\section*{Iron concentration from lifetime before and after pair dissociation}

\subsection*{1. Statement and conventions}

Model system: boron-doped p-type silicon, cut from the edge of a cast multicrystalline brick. A sampled volume $V$ holds dissolved iron of density $N=[\mathrm{Fe}]$. Iron in precipitates is not counted in $N$.

Two states are compared.
\begin{itemize}
\item Before (index $b$): every dissolved iron atom sits in a pair FeB.
\item After (index $a$): illumination has turned every pair into interstitial iron, Fe$_i$.
\end{itemize}

Carrier densities are $n=n_0+\Delta n$ and $p=p_0+\Delta n$, with equilibrium values $n_0$, $p_0$ and $n_0p_0=n_i^2$. The excess density $\Delta n$ is uniform in $V$ and has the same value in both states. With $U$ the net recombination per volume and time, the lifetime is
\begin{equation}
\tau=\frac{\Delta n}{U}. \label{tau}
\end{equation}
Let $r$ be the net recombination rate of one defect. Its rate per excess carrier density is
\begin{equation}
X=\frac{r}{\Delta n}, \label{Xdef}
\end{equation}
a volume per time. The values for Fe$_i$ and FeB are $X_i$ and $X_B$. The result to be derived is
\begin{equation}
\boxed{\,[\mathrm{Fe}]=\frac{1/\tau_a-1/\tau_b}{X_i-X_B}\,},\qquad X_i\neq X_B. \label{main}
\end{equation}

\textbf{Defect model.} Each centre has one level, which is empty or holds one electron. Four processes change its state:
\begin{itemize}
\item electron capture from the conduction band, rate $a=c_n n$ when empty;
\item hole emission to the valence band, rate $b=c_p p_1$ when empty;
\item electron emission to the conduction band, rate $d=c_n n_1$ when filled;
\item hole capture from the valence band, rate $g=c_p p$ when filled.
\end{itemize}
Here $c_n$, $c_p$ are capture coefficients. The densities $n_1$, $p_1$ express the emission rates, which are taken as independent of injection. The sum of the rates is
\begin{equation}
\Gamma=a+b+d+g=c_n(n+n_1)+c_p(p+p_1). \label{Gamma}
\end{equation}

\textbf{Other recombination.} Surfaces, grain boundaries, other defects and band-to-band processes together give a loss $U_0(\Delta n)$ per volume. At equal $\Delta n$ it is the same in both states.

\subsection*{2. Route A: steady illumination and occupation balance}

\textbf{Step A1: emission from detailed balance.} Let $f_0$ be the equilibrium probability that the level is filled. In equilibrium each band exchanges no net charge with the centre:
\begin{equation}
c_n n_0(1-f_0)=c_n n_1 f_0,\qquad c_p p_0 f_0=c_p p_1(1-f_0).
\end{equation}
Hence $n_1=n_0(1-f_0)/f_0$ and $p_1=p_0f_0/(1-f_0)$. Their product is
\begin{equation}
n_1p_1=n_0p_0=n_i^2. \label{db}
\end{equation}
For non-degenerate carriers and an effective level $E$ that includes the degeneracy factor, $f_0/(1-f_0)=\exp[(E_F-E)/k_BT]$ and $n_0=n_i\exp[(E_F-E_i)/k_BT]$, where $E_i$ is the intrinsic Fermi level. Therefore
\begin{equation}
n_1=n_i\,e^{(E-E_i)/k_BT},\qquad p_1=n_i\,e^{-(E-E_i)/k_BT}. \label{levels}
\end{equation}

\textbf{Step A2: occupation under steady light.} Let $f$ be the stationary filled fraction. Net electron capture equals net hole capture:
\begin{equation}
a(1-f)-df=gf-b(1-f).
\end{equation}
Collecting terms in $f$ gives
\begin{equation}
f=\frac{a+b}{\Gamma},\qquad 1-f=\frac{d+g}{\Gamma}.
\end{equation}

\textbf{Step A3: rate per defect.} Insert $f$ in the net electron capture:
\begin{equation}
r=\frac{a(d+g)-d(a+b)}{\Gamma}=\frac{ag-bd}{\Gamma}
=\frac{c_nc_p(np-n_1p_1)}{c_n(n+n_1)+c_p(p+p_1)}. \label{srhA}
\end{equation}
This is the Shockley-Read-Hall rate for one centre.

\textbf{Step A4: rate per excess carrier.} By \eqref{db},
\begin{equation}
np-n_1p_1=(n_0+\Delta n)(p_0+\Delta n)-n_0p_0=\Delta n\,(n_0+p_0+\Delta n).
\end{equation}
Division of \eqref{srhA} by $\Delta n$ yields
\begin{equation}
X=\frac{c_nc_p\,(n_0+p_0+\Delta n)}{c_n(n_0+\Delta n+n_1)+c_p(p_0+\Delta n+p_1)}. \label{X}
\end{equation}
The function has the same form for both centres. The parameters $c_n,c_p,n_1,p_1$ differ.

\textbf{Step A5: generation balance.} Set the generation rate so that the chosen $\Delta n$ is held. Before dissociation this takes a rate $G_b$, after it a rate $G_a$. In steady state generation equals recombination:
\begin{equation}
G_b=U_0(\Delta n)+N X_B\,\Delta n,\qquad
G_a=U_0(\Delta n)+N X_i\,\Delta n. \label{G}
\end{equation}

\textbf{Step A6: subtraction.} The common term $U_0$ cancels at equal $\Delta n$:
\begin{equation}
G_a-G_b=N(X_i-X_B)\,\Delta n .
\end{equation}
By \eqref{tau}, $G_a=\Delta n/\tau_a$ and $G_b=\Delta n/\tau_b$. Division by $(X_i-X_B)\,\Delta n$ gives \eqref{main}.

\subsection*{3. Route B: counting jumps during a decay}

This route uses no generation rate and solves no occupation balance. It counts the electrons that one centre removes from the conduction band, then converts the pairs one by one.

\textbf{Step B1: counting variable.} Let $K(t)$ be the net number of electrons that one centre has taken from the conduction band up to time $t$, with $K(0)=0$. Capture of an electron raises $K$ by 1, and its emission to the conduction band lowers $K$ by 1. Exchange with the valence band leaves $K$ unchanged. Over a time short against the decay, $n$ and $p$ are held fixed.

Let $P_0(K,t)$ and $P_1(K,t)$ be the joint probabilities of count $K$ with the level empty or filled. Define
\begin{equation}
z_j(s,t)=\sum_K e^{sK}P_j(K,t),\qquad j=0,1.
\end{equation}
Each jump that raises $K$ brings a factor $e^{s}$, each jump that lowers it a factor $e^{-s}$:
\begin{equation}
\frac{d}{dt}\begin{pmatrix}z_0\\ z_1\end{pmatrix}
=M(s)\begin{pmatrix}z_0\\ z_1\end{pmatrix},\qquad
M(s)=\begin{pmatrix}-(a+b)& d\,e^{-s}+g\\ a\,e^{s}+b&-(d+g)\end{pmatrix}. \label{M}
\end{equation}

\textbf{Step B2: eigenvalues.} The eigenvalues of $M(s)$ obey
\begin{equation}
\lambda^2+\Gamma\lambda+(a+b)(d+g)-(a e^{s}+b)(d e^{-s}+g)=0. \label{char}
\end{equation}
At $s=0$ the roots are $\lambda_+=0$ and $\lambda_-=-\Gamma$. They are distinct, so both are smooth functions of $s$ near zero. The generating function is
\begin{equation}
Z(s,t)=z_0+z_1=A_+(s)\,e^{\lambda_+(s)t}+A_-(s)\,e^{\lambda_-(s)t}.
\end{equation}
Conservation of probability requires $Z(0,t)=1$ at every $t$, so $A_+(0)=1$ and $A_-(0)=0$. The start $K(0)=0$ requires $Z(s,0)=1$, so $A_-'(0)=-A_+'(0)$.

\textbf{Step B3: mean count.} The mean is the derivative of $Z$ at $s=0$:
\begin{equation}
\langle K(t)\rangle=\lambda_+'(0)\,t+A_+'(0)\left(1-e^{-\Gamma t}\right). \label{mean}
\end{equation}
The second term records the initial occupation. Once $\Gamma t\gg1$ it is constant, and the mean count then grows at the rate $r=\lambda_+'(0)$.

Differentiate \eqref{char} at $s=0$, $\lambda=0$. The term $2\lambda\lambda'$ vanishes, which leaves
\begin{equation}
\Gamma\lambda_+'(0)=a(d+g)-d(a+b)=ag-bd .
\end{equation}
Hence
\begin{equation}
r=\frac{ag-bd}{\Gamma}. \label{srhB}
\end{equation}

\textbf{Step B4: the equilibrium condition.} In equilibrium the mean count must not drift, so $r=0$ at $n=n_0$, $p=p_0$. Equation \eqref{srhB} then demands $c_nc_p\,n_0p_0=c_nc_p\,n_1p_1$, that is $n_1p_1=n_0p_0$. With injected carriers,
\begin{equation}
ag-bd=c_nc_p\left[(n_0+\Delta n)(p_0+\Delta n)-n_0p_0\right]
=c_nc_p\,\Delta n\,(n_0+p_0+\Delta n),
\end{equation}
so $X=r/\Delta n$ is the expression \eqref{X}, now obtained from the drift of a counter.

\textbf{Step B5: holes.} Let $K_p$ be the net number of holes removed by the same centre. The difference $K-K_p$ is the change in the number of electrons on the level, so its magnitude is at most 1. After settling, the mean occupation is constant, and electrons and holes are lost at the same mean rate $r$.

\textbf{Step B6: decay with part of the pairs converted.} Let the volume hold $Q=NV$ iron atoms, of which $m$ are Fe$_i$ and $Q-m$ are in pairs. The light is off and the occupations have settled. Means add, so the excess density falls as
\begin{equation}
-\frac{d\Delta n}{dt}=U_0(\Delta n)+\frac{m\,r_i+(Q-m)\,r_B}{V}.
\end{equation}
The inverse lifetime read from the decay at the chosen $\Delta n$ is
\begin{equation}
u_m=-\frac{1}{\Delta n}\frac{d\Delta n}{dt}. \label{um}
\end{equation}

\textbf{Step B7: one pair at a time.} Conversion of one more pair removes a centre of rate $r_B$ and adds one of rate $r_i$:
\begin{equation}
u_{m+1}-u_m=\frac{r_i-r_B}{V\,\Delta n}=\frac{X_i-X_B}{V}. \label{step}
\end{equation}
Every step has the same size. The sum over all steps telescopes:
\begin{equation}
u_Q-u_0=\sum_{m=0}^{Q-1}(u_{m+1}-u_m)=\frac{Q}{V}\,(X_i-X_B)=N(X_i-X_B).
\end{equation}
With $u_0=1/\tau_b$ and $u_Q=1/\tau_a$ this is \eqref{main}.

\subsection*{4. What each route assumes}

\textbf{Both routes.}
\begin{enumerate}
\item All dissolved iron is paired before and unpaired after. The measurement itself does not change the pair state.
\item The doping, and with it $p_0$, is the same in both states.
\item Both lifetimes are taken at the same uniform $\Delta n$, and $U_0(\Delta n)$ is unchanged.
\item Excess electrons and holes have equal density. The charge on the iron centres can violate this by at most $N$, since each level holds at most one electron.
\item Each centre has one level and acts independently at given $n$ and $p$. Its capture coefficients and emission rates do not depend on injection.
\item $X_i\neq X_B$.
\end{enumerate}

\textbf{Route A alone.} Generation is steady and can be set so that $\Delta n$ is equal in the two states. The occupation is stationary. No condition on the ratio of $1/\Gamma$ to $\tau$ enters.

\textbf{Route B alone.} The jumps have no memory: their rates depend on the present state of the level and on the present $n$ and $p$. The occupation settles before $\Delta n$ changes appreciably, which requires $1/\Gamma\ll\tau$ for both centres. No generation rate enters.

\subsection*{5. Consequences}

\textbf{Incomplete conversion.} Let a fraction $\phi_b$ of the dissolved iron be paired before and $\phi_a$ after. The number of steps \eqref{step} is then $(\phi_b-\phi_a)Q$, so
\begin{equation}
N=\frac{1/\tau_a-1/\tau_b}{(\phi_b-\phi_a)(X_i-X_B)}.
\end{equation}
Equation \eqref{main} by itself returns the converted density $(\phi_b-\phi_a)N$.

\textbf{Crossover.} Equation \eqref{X} can be written as
\begin{equation}
\frac{1}{X}=\frac{A+B\,\Delta n}{n_0+p_0+\Delta n},\quad
A=\frac{n_0+n_1}{c_p}+\frac{p_0+p_1}{c_n},\quad
B=\frac1{c_p}+\frac1{c_n}.
\end{equation}
The denominator is common to both centres. For $B_i\neq B_B$ the two rates agree at
\begin{equation}
\Delta n^*=\frac{A_B-A_i}{B_i-B_B}, \label{cross}
\end{equation}
provided this is positive. There $\tau_a=\tau_b$ for every $N$, and \eqref{main} cannot determine $N$. If $B_i>B_B$, then $X_i<X_B$ above $\Delta n^*$, and dissociation lengthens the lifetime.

\textbf{Consistency check.} The remaining inverse lifetime follows from the same two readings:
\begin{equation}
\frac{1}{\tau_0}=\frac{U_0}{\Delta n}=\frac1{\tau_b}-NX_B=\frac{X_i/\tau_b-X_B/\tau_a}{X_i-X_B}. \label{rest}
\end{equation}
It must not be negative. For $X_i<X_B$ this bounds the ratio of lifetimes: $\tau_a/\tau_b\le X_B/X_i$.

\textbf{Error propagation.} At fixed $X_i$ and $X_B$,
\begin{equation}
\frac{\partial\ln N}{\partial\ln\tau_a}=\frac{\tau_b}{\tau_a-\tau_b},\qquad
\frac{\partial\ln N}{\partial\ln\tau_b}=-\frac{\tau_a}{\tau_a-\tau_b}. \label{sens}
\end{equation}
Both grow without bound as the two lifetimes approach each other.

\textbf{Unequal injection.} Suppose $1/\tau_0$ does not depend on $\Delta n$. Readings at $\Delta n_b$ and $\Delta n_a$ then give
\begin{equation}
N=\frac{1/\tau_a-1/\tau_b}{X_i(\Delta n_a)-X_B(\Delta n_b)}. \label{uneq}
\end{equation}

\textbf{Iron gradient at the brick edge.} Let $N$ vary within the window while $\Delta n$ and $p_0$ are uniform. Recombination is linear in $N$, so volume-averaged rates return the mean of $N$. For a model profile $N(x)=N_w e^{-x/L}$ that starts at the edge $x=0$, a window of width $w$ returns
\begin{equation}
\bar N=\frac1w\int_0^w N_w e^{-x/L}\,dx=N_w\,\frac{L}{w}\left(1-e^{-w/L}\right). \label{grad}
\end{equation}

\subsection*{6. Worked numbers}

Densities are in $\mu$m$^{-3}$, where $1\ \mu\mathrm{m}^{-3}=10^{12}\ \mathrm{cm}^{-3}$. The exercise gives $T$ = 300 K, $p_0$ = 10000 $\mu$m$^{-3}$ and $\Delta n$ = 1000 $\mu$m$^{-3}$. The made-up readings are $\tau_b$ = 20 $\mu$s and $\tau_a$ = 60 $\mu$s. The intrinsic density is assumed as $n_i$ = 0.01 $\mu$m$^{-3}$. All defect parameters in the table are assumed as well, so the results belong to this model.

\begin{center}
\begin{tabular}{lcc}
\hline
Assumed parameter & Fe$_i$ & FeB\\
\hline
$c_n$ ($\mu$m$^3$/$\mu$s) & 1 & 0.6\\
$c_p$ ($\mu$m$^3$/$\mu$s) & 0.001 & 0.03\\
$|E-E_i|$ (eV) & 0.18 & 0.3\\
Position relative to $E_i$ & below & above\\
\hline
\end{tabular}
\end{center}

\textbf{Rates.} Equation \eqref{levels} gives $p_1$ = 10.6 $\mu$m$^{-3}$ for Fe$_i$ and $n_1$ = 1100 $\mu$m$^{-3}$ for FeB. From \eqref{X}, $X_i$ = 0.0109 $\mu$m$^3$/$\mu$s and $X_B$ = 0.125 $\mu$m$^3$/$\mu$s.

\textbf{Iron.} Numerator and denominator of \eqref{main} are both negative. The result is $[\mathrm{Fe}]$ = 0.293 $\mu$m$^{-3}$.

\textbf{Checks of the premises.} The iron density is below one thousandth of $\Delta n$, which bounds the charge imbalance due to iron. The settling times $1/\Gamma$ are 0.989 ns for Fe$_i$ and 0.630 ns for FeB, both below one thousandth of $\tau_b$. By \eqref{rest}, $\tau_0$ = 74.2 $\mu$s, which is positive. The lifetime ratio 3 lies below its bound $X_B/X_i$ = 11.5.

\textbf{Crossover.} Equation \eqref{cross} gives $\Delta n^*$ = 44.7 $\mu$m$^{-3}$. The measurement lies above it, in agreement with the longer lifetime after dissociation.

Step A4 is illustrated by plotting $X_i$ and $X_B$ from \eqref{X} against $\Delta n$, with $T$ = 300 K, $p_0$ = 10000 $\mu$m$^{-3}$, and the assumed $n_i$ and defect parameters held fixed. Both rates fall with injection, but $X_i$ falls more steeply and crosses $X_B$ at $\Delta n^*$. At the measurement's $\Delta n$, FeB is the stronger recombination centre.

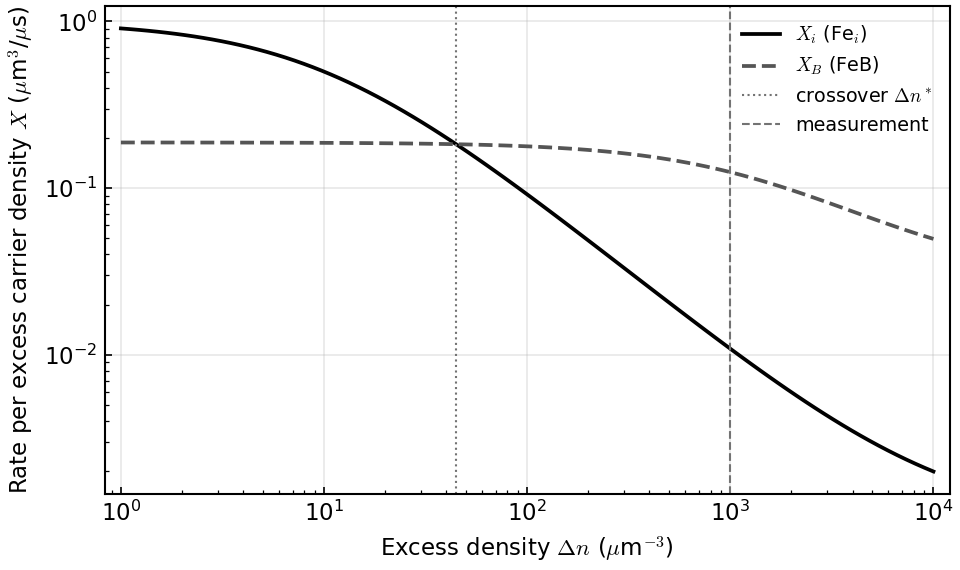

\textbf{Sensitivity.} By \eqref{sens}, a small relative error in $\tau_a$ enters $N$ with the factor 0.500. One in $\tau_b$ enters with a factor of magnitude 1.50 and opposite sign.

\textbf{Equal light instead of equal injection.} Keep the generation rate at $G_b=\Delta n/\tau_b$ after dissociation, with $\tau_0$ assumed independent of injection. The excess density then settles at $\Delta n_a$ from
\begin{equation}
\Delta n_a\left[\frac1{\tau_0}+N X_i(\Delta n_a)\right]=\frac{\Delta n}{\tau_b}.
\end{equation}
The solution is $\Delta n_a$ = 3420 $\mu$m$^{-3}$, with an apparent lifetime of 68.4 $\mu$s. If this lifetime is put into \eqref{main} with both $X$ taken at the old $\Delta n$, the iron density comes out 6.1 \% too high. Equation \eqref{uneq} recovers the correct $N$.

\textbf{Edge value.} Take the computed density as the mean over a given window of 10 mm at the brick edge, with an assumed decay length $L$ = 5 mm. Equation \eqref{grad} then gives $N_w$ = 0.677 $\mu$m$^{-3}$ at the edge itself.